\section{Settling time of a wafer floating on its gas film}

A wafer laid over a flat substrate sinks at the rate at which the gas beneath it can escape through the rim. The time needed to reach a gap $h$ follows from three steps: the flow driven by a descending disc, the lift which that flow exerts, and the balance of lift and weight. The derivation gives
\begin{equation}
t_\infty=\frac{3\mu R^2}{4\rho g t_w h^2}
\label{eq:result}
\end{equation}
for a descent from a gap much larger than $h$. Here $R$, $t_w$ and $\rho$ are the radius, thickness and density of the wafer, $\mu$ is the viscosity of the gas, and $g$ is the acceleration of gravity.

\subsection{Premises and conventions}

Cylindrical coordinates $(r,z)$ are used, with $z$ pointing upward. The substrate is the plane $z=0$ and the lower face of the wafer is the disc $z=h(t)$, $r\le R$. The sinking speed is $V=-dh/dt$, positive when the gap closes. The premises are these.
\begin{enumerate}
\item The wafer is a rigid, flat, uniform disc that stays horizontal and moves vertically. The substrate is rigid, flat and at rest.
\item The gas is a Newtonian fluid of constant viscosity, treated as incompressible. It does not slip on either surface.
\item The inertia of the gas, the inertia of the wafer and the weight of the gas are left out.
\item The gap is small, $h\ll R$. The flow found for the interior of the film is continued to the rim, and the pressure on the lower face at $r=R$ is the ambient pressure $p_a$, which also acts on the upper face. Shear forces on the upper face and on the edge of the wafer are left out.
\end{enumerate}
The consequences of leaving out inertia and compressibility are examined after the result has been derived.

\subsection{Flow in the film}

The descending face has the same vertical velocity at every radius. A flow is therefore sought whose vertical velocity $v_z(z,t)$ does not depend on $r$. Incompressibility requires
\begin{equation}
\frac1r\frac{\partial (r v_r)}{\partial r}+\frac{\partial v_z}{\partial z}=0 .
\end{equation}
Multiplication by $r$ and integration from the axis, where $r v_r=0$ because the velocity is finite, give
\begin{equation}
v_r=-\frac r2\,\frac{\partial v_z}{\partial z}.
\label{eq:vr}
\end{equation}
Without inertia and gas weight, the momentum balance consists of the Stokes equations
\begin{align}
\frac{\partial p}{\partial r}&=\mu\left[\frac{\partial}{\partial r}\left(\frac1r\frac{\partial(r v_r)}{\partial r}\right)+\frac{\partial^2 v_r}{\partial z^2}\right],\\
\frac{\partial p}{\partial z}&=\mu\,\frac{\partial^2 v_z}{\partial z^2}.
\label{eq:pz}
\end{align}
By \eqref{eq:vr}, $v_r$ is proportional to $r$, so that $r^{-1}\partial(rv_r)/\partial r$ is independent of $r$ and the first term in the bracket vanishes. The radial equation becomes
\begin{equation}
\frac{\partial p}{\partial r}=-\frac{\mu r}{2}\,\frac{\partial^3 v_z}{\partial z^3}.
\label{eq:pr}
\end{equation}
The mixed derivative of $p$ must be the same whichever equation it is taken from. The vertical equation \eqref{eq:pz} has a right-hand side independent of $r$ and gives zero. Differentiating \eqref{eq:pr} with respect to $z$ then gives
\begin{equation}
\frac{\partial^4 v_z}{\partial z^4}=0 ,
\end{equation}
so $v_z$ is a cubic polynomial in $z$.

Four boundary conditions fix its coefficients. The surfaces are impermeable, hence $v_z=0$ at $z=0$ and $v_z=-V$ at $z=h$. The radial velocity vanishes on both surfaces, hence by \eqref{eq:vr} $\partial v_z/\partial z=0$ at $z=0$ and at $z=h$. The two conditions at the substrate leave $v_z=\alpha z^2+\beta z^3$. Those at the wafer read
\begin{equation}
2\alpha h+3\beta h^2=0,\qquad \alpha h^2+\beta h^3=-V ,
\end{equation}
with the solution $\alpha=-\frac{3}{h^2}V$ and $\beta=\frac{2}{h^3}V$. The velocity field is therefore
\begin{equation}
v_z=-V\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right),\qquad
v_r=\frac{3Vr}{h^3}\,z(h-z).
\label{eq:field}
\end{equation}
The volume leaving a cylinder of radius $r$ per unit time is
\begin{equation}
2\pi r\int_0^h v_r\,dz=\frac{6\pi V r^2}{h^3}\,\frac{h^3}{6}=\pi r^2V ,
\end{equation}
which equals the rate at which the descending face sweeps out volume above that cylinder's base.

\subsection{Pressure and lift}

The third derivative of $v_z$ is $\frac{12}{h^3}V$. Equations \eqref{eq:pr} and \eqref{eq:pz} become
\begin{equation}
\frac{\partial p}{\partial r}=-\frac{6\mu V r}{h^3},\qquad
\frac{\partial p}{\partial z}=-\frac{6\mu V}{h^3}(h-2z).
\label{eq:grad}
\end{equation}
Integration, with $p=p_a$ at $r=R$, $z=h$, yields
\begin{equation}
p=p_a+\frac{3\mu V}{h^3}\left(R^2-r^2\right)-\frac{6\mu V}{h^3}\,z(h-z).
\label{eq:p}
\end{equation}
The last term vanishes on the wafer. The normal viscous stress $2\mu\,\partial v_z/\partial z$ vanishes there as well, because $\partial v_z/\partial z=0$ at $z=h$. The upward force per area on the lower face is thus $p(r,h)$, and the ambient pressure on the upper face cancels the part $p_a$. The net lift is
\begin{equation}
F=\int_0^R\frac{3\mu V}{h^3}(R^2-r^2)\,2\pi r\,dr
=\frac{6\pi\mu V}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\mu R^4V}{2h^3}.
\label{eq:lift}
\end{equation}

\subsection{Energy balance of the film}

The lift can be checked through the energy dissipated by viscosity, a calculation that also gives the work which the continued field requires at the rim. Per unit volume the dissipation rate is
\begin{equation}
\Phi=\mu\left[2\left(\frac{\partial v_r}{\partial r}\right)^2+2\left(\frac{v_r}{r}\right)^2+2\left(\frac{\partial v_z}{\partial z}\right)^2+\left(\frac{\partial v_r}{\partial z}\right)^2\right],
\end{equation}
since $\partial v_z/\partial r=0$. The last term, from shear across the film, contributes
\begin{equation}
\mu\int_0^R\!\!\int_0^h\frac{9V^2r^2}{h^6}(h-2z)^2\,2\pi r\,dz\,dr
=\frac{9\mu V^2}{h^6}\,\frac{h^3}{3}\,\frac{\pi R^4}{2}
=\frac{3\pi\mu R^4V^2}{2h^3}=FV .
\end{equation}
In the other terms, $\partial v_r/\partial r=v_r/r=-\tfrac12\,\partial v_z/\partial z$, so they add up to $3\mu(\partial v_z/\partial z)^2$. With $\partial v_z/\partial z=-6Vz(h-z)/h^3$ and $\int_0^h z^2(h-z)^2dz=h^5/30$, they contribute
\begin{equation}
3\mu\,\pi R^2\,\frac{36V^2}{h^6}\,\frac{h^5}{30}=\frac{18\pi\mu R^2V^2}{5h}.
\label{eq:rimdiss}
\end{equation}
This second part is supplied at the rim. The stresses that the field requires there do work on the film at the rate
\begin{equation}
2\pi R\int_0^h\left[\left(-p+p_a+2\mu\frac{\partial v_r}{\partial r}\right)v_r+\mu\frac{\partial v_r}{\partial z}v_z\right]_{r=R}dz
=\frac{18\pi\mu R^2V^2}{5h}.
\end{equation}
The constant $p_a$ may be subtracted because a uniform pressure does no net work on an incompressible film. The balance closes: the wafer supplies $FV$, the rim supplies \eqref{eq:rimdiss}, and their sum is the total dissipation. The ratio of the rim's share to the wafer's share is
\begin{equation}
\frac{18\pi\mu R^2V^2/(5h)}{3\pi\mu R^4V^2/(2h^3)}=\frac{12}{5}\left(\frac hR\right)^2 ,
\label{eq:rimratio}
\end{equation}
which tends to zero as $h/R\to0$.

\subsection{Equation of motion and settling time}

Without wafer inertia, the lift equals the weight $\pi R^2t_w\rho g$ at every instant. Let
\begin{equation}
\sigma=\rho g t_w
\end{equation}
denote the weight per area. Then \eqref{eq:lift} gives
\begin{equation}
\frac{3\pi\mu R^4V}{2h^3}=\pi R^2\sigma
\quad\Longrightarrow\quad
V=k h^3,\qquad k=\frac{2\sigma}{3\mu R^2}.
\label{eq:k}
\end{equation}
Substitution into \eqref{eq:p} shows that the pressure on the wafer,
\begin{equation}
p(r,h)-p_a=2\sigma\left(1-\frac{r^2}{R^2}\right),
\end{equation}
keeps its profile during the descent. Its peak excess is twice the mean excess $\sigma$.

The gap obeys $dh/dt=-kh^3$. Separation of variables, starting from $h_0$ at $t=0$, gives
\begin{equation}
t=\int_h^{h_0}\frac{dx}{kx^3}=\frac1{2k}\left(\frac1{h^2}-\frac1{h_0^2}\right)
=\frac{3\mu R^2}{4\rho g t_w}\left(\frac1{h^2}-\frac1{h_0^2}\right).
\label{eq:tfinite}
\end{equation}
Relative to \eqref{eq:result}, this is
\begin{equation}
t=t_\infty\left(1-\frac{h^2}{h_0^2}\right).
\end{equation}
For $h_0\gg h$ the starting gap drops out and \eqref{eq:result} follows. The limit is taken within the film equation: the starting gap has to satisfy $h\ll h_0\ll R$ and must also be small enough for inertia to be left out.

Two consequences follow from the integral. The descent from twice the final gap to the final gap $h$ takes
\begin{equation}
\frac1{2k}\left(\frac1{h^2}-\frac1{4h^2}\right)=\frac34\,t_\infty ,
\end{equation}
so the last halving of the gap takes three quarters of the time. The speed on arrival is
\begin{equation}
V=kh^3=\frac{h}{2t_\infty}.
\label{eq:speed}
\end{equation}

\subsection{Inertia evaluated on the solution}

The terms left out can be evaluated on the motion just found. For the wafer, differentiation of $dh/dt=-kh^3$ gives
\begin{equation}
\frac{d^2h}{dt^2}=-3kh^2\frac{dh}{dt}=3k^2h^5 .
\end{equation}
The ratio of the omitted inertial force to the weight is therefore
\begin{equation}
\epsilon_w=\frac{3k^2h^5}{g}.
\label{eq:ew}
\end{equation}

For the gas, \eqref{eq:field} and $V=kh^3$ give
\begin{equation}
v_r=3krz(h-z),\qquad v_z=-k(3z^2h-2z^3).
\end{equation}
With $y=z/h$, the three parts of the radial acceleration are
\begin{align}
\frac{\partial v_r}{\partial t}&=3krz\frac{dh}{dt}=-3k^2rh^4y,\\
v_r\frac{\partial v_r}{\partial r}&=9k^2rh^4y^2(1-y)^2,\\
v_z\frac{\partial v_r}{\partial z}&=-3k^2rh^4(3y^2-2y^3)(1-2y).
\end{align}
Their sum is
\begin{equation}
a_r=-3k^2rh^4\,y\,(1-2y^2+y^3).
\end{equation}
For $0\le y\le1$ the factor $1-2y^2+y^3=(1-y)(1+y-y^2)$ lies between 0 and 1, hence $|a_r|\le3k^2rh^4$. The retained pressure gradient has the magnitude $6\mu kr$ by \eqref{eq:grad}. For a gas of density $\rho_g$, the ratio of the omitted term to the retained one is bounded by
\begin{equation}
\frac{\rho_g|a_r|}{6\mu kr}\le\epsilon_g=\frac{\rho_gkh^4}{2\mu}.
\label{eq:eg}
\end{equation}
The vertical acceleration depends on $z$ and $t$ alone. It adds to $p$ a function of $z$ and $t$, which the rim condition on the lower face removes from the lift. Both $\epsilon_w$ and $\epsilon_g$ increase with $h$, so they are largest at the start of the descent.

\subsection{Bounds for a compressible gas}

The effect of compressibility can be bounded for an ideal gas at constant temperature, whose density is proportional to its pressure $P$. To leading order in $h/R$ the pressure is uniform across the gap and $\mu\,\partial^2v_r/\partial z^2=\partial P/\partial r$. With no slip, the volume flux per unit length of circumference is
\begin{equation}
\int_0^hv_r\,dz=-\frac{h^3}{12\mu}\frac{\partial P}{\partial r},
\end{equation}
and conservation of mass reads
\begin{equation}
\frac{\partial(Ph)}{\partial t}=\frac{h^3}{12\mu}\,\frac1r\frac{\partial}{\partial r}\left(rP\frac{\partial P}{\partial r}\right).
\end{equation}
Consider a descent in which $P(r)$ keeps its profile, as in the incompressible case. Then $dh/dt=-k_ch^3$ with a constant $k_c$, and one integration from the axis gives
\begin{equation}
-rP\frac{dP}{dr}=12\mu k_c\int_0^rP(s)\,s\,ds .
\label{eq:comp}
\end{equation}
The right-hand side is positive, so $P$ decreases outward from $P_0=P(0)$ to $p_a$. The integral therefore lies between $P(r)r^2/2$ and $P_0r^2/2$. Since $P(r)\ge p_a$,
\begin{equation}
6\mu k_cr\le-\frac{dP}{dr}\le6\mu k_cr\,\frac{P_0}{p_a}.
\end{equation}
The load condition, integrated by parts, is
\begin{equation}
\sigma=\frac2{R^2}\int_0^R(P-p_a)\,r\,dr=\frac1{R^2}\int_0^Rr^2\left(-\frac{dP}{dr}\right)dr .
\end{equation}
Inserting the two bounds gives $\tfrac32\mu k_cR^2\le\sigma\le\tfrac32\mu k_cR^2P_0/p_a$. By \eqref{eq:k} this means $k_c\le k\le k_cP_0/p_a$. Settling times between fixed gaps are inversely proportional to the rate constant, so the time $t_c$ for the compressible gas satisfies
\begin{equation}
1\le\frac{t_c}{t}\le\frac{P_0}{p_a}.
\end{equation}
The central pressure is bounded by the same means. From \eqref{eq:comp}, $-P\,dP/dr\le6\mu k_crP_0$. Integration over the radius and $k_c\le k$ give
\begin{equation}
P_0^2-p_a^2\le6\mu k_cR^2P_0\le4\sigma P_0 .
\end{equation}
Solving this quadratic inequality for $P_0$ yields
\begin{equation}
1\le\frac{t_c}{t}\le\frac{2\sigma}{p_a}+\sqrt{1+\frac{4\sigma^2}{p_a^2}} .
\label{eq:cbound}
\end{equation}
Both bounds tend to 1 as $\sigma/p_a\to0$, the limit in which the incompressible result holds.

\subsection{Numerical illustration}

Consider a model silicon wafer, assumed to be perfectly rigid and flat, of diameter 300 mm and thickness 775 $\mu$m, settling in model air to a gap of 10 $\mu$m. The acceleration of gravity is 9.81 m/s$^2$. The wafer density is assumed to be 2300 kg/m$^3$ and the gas viscosity is assumed to be 1.8 × 10⁻⁵ Pa s. The times below are results of this model.

The radius is 150 mm and the weight per area is $\sigma=$ 17.5 Pa. Equation \eqref{eq:result} gives a settling time of
\begin{center}
$t_\infty=$ 174 s.
\end{center}
By \eqref{eq:speed} the wafer arrives at the final gap with a speed of 28.8 nm/s.

For a descent that starts at 200 $\mu$m, equation \eqref{eq:tfinite} gives 173.3 s. At this starting gap the rim ratio \eqref{eq:rimratio} is 4.3 × 10⁻⁶. The inertia ratio \eqref{eq:ew} of the wafer is 8.1 × 10⁻⁵, and with an assumed gas density of 1.2 kg/m$^3$ the bound \eqref{eq:eg} for the gas is 0.0015. At an assumed ambient pressure of 100 kPa, the upper bound in \eqref{eq:cbound} exceeds 1 by 3.5 × 10⁻⁴. Each of these four numbers is below one hundredth, so the work required at the rim is below one hundredth of the work supplied by the wafer, and the neglect of inertia and compressibility is consistent with the computed descent from this starting gap. The four numbers do not test the pressure condition at the rim, the rigidity and flatness of the wafer or the absence of slip, which remain assumptions of the model.

The curves for different starting gaps $h_0$ approach one straight line as the wafer sinks, and they nearly coincide at the final gap of 10 $\mu$m. Plotted is the gap $h$ against the time $t$ according to \eqref{eq:tfinite}, with the straight line given by \eqref{eq:result}. The wafer radius of 150 mm, the thickness of 775 $\mu$m and the other wafer and gas data of this example are held fixed.

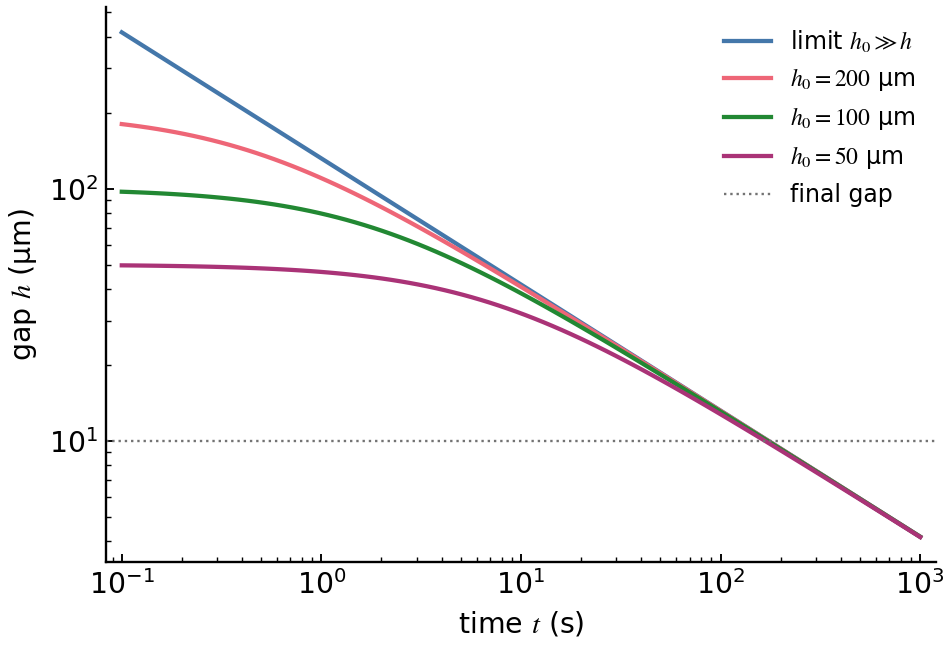

